Stretch a silicon film biaxially in the (001) plane, and its two $\Delta_2$ valleys, on the film normal, drop a splitting $D$ below the four in-plane $\Delta_4$ valleys. Compress it instead and the order reverses. The figure shows only the stretched case, from equilibrium statistics of parabolic valleys, but panel (c) also holds the answer for a compressed film with the same size of splitting, 100 meV.

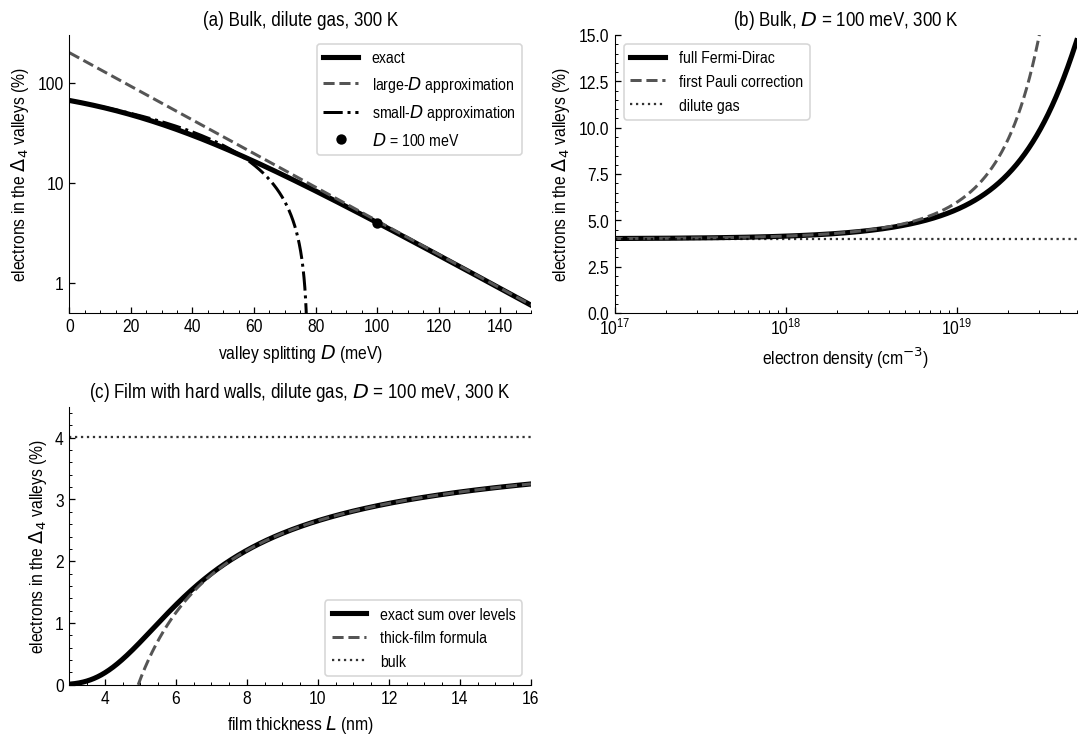

**What carries over.** The Boltzmann factor, $b=e^{-D/kT}=0.0209$ at 300 K, still penalises whichever group lies higher. The valley shapes are also unchanged, so the $\Delta_4$ electrons, with their lighter mass along the normal, still pay more for confinement.

**What changes.** Under tension, valley count favours the upper group and confinement works against it. Under compression, both roles swap. With $g(L)$ for the confinement factor, the upper-to-lower population ratios are

$$r_{\rm tens}=2b\,g,\qquad r_{\rm comp}=\frac{b}{2g},\qquad r_{\rm tens}\,r_{\rm comp}=b^2=4.4\times10^{-4}.$$

The product contains neither the valley count nor the thickness. One reading of the solid curve in (c) therefore gives the compressed film too.

Take $L=4$ nm. The curve stands near 0.2%, so $r_{\rm tens}\approx0.002$ and $r_{\rm comp}\approx0.22$. The upper pair of the compressed film then holds $0.22/1.22\approx18\%$ of the electrons, against about 1% in compressed bulk. At fixed $D$, thinning the film therefore spoils the sorting under compression but sharpens it under tension.

The two films sort equally well when both ratios equal $b$, which puts about 2% in the upper group. Follow the solid curve to that height and read the thickness below it: there, confinement exactly cancels the two-to-one valley count. In thinner films, tension gives the purer population; in thicker ones, compression does.

These estimates assume a dilute gas, flat bands and hard walls. A real oxide barrier lets the light-normal-mass electrons spread further, which softens the contrast in the thinnest films.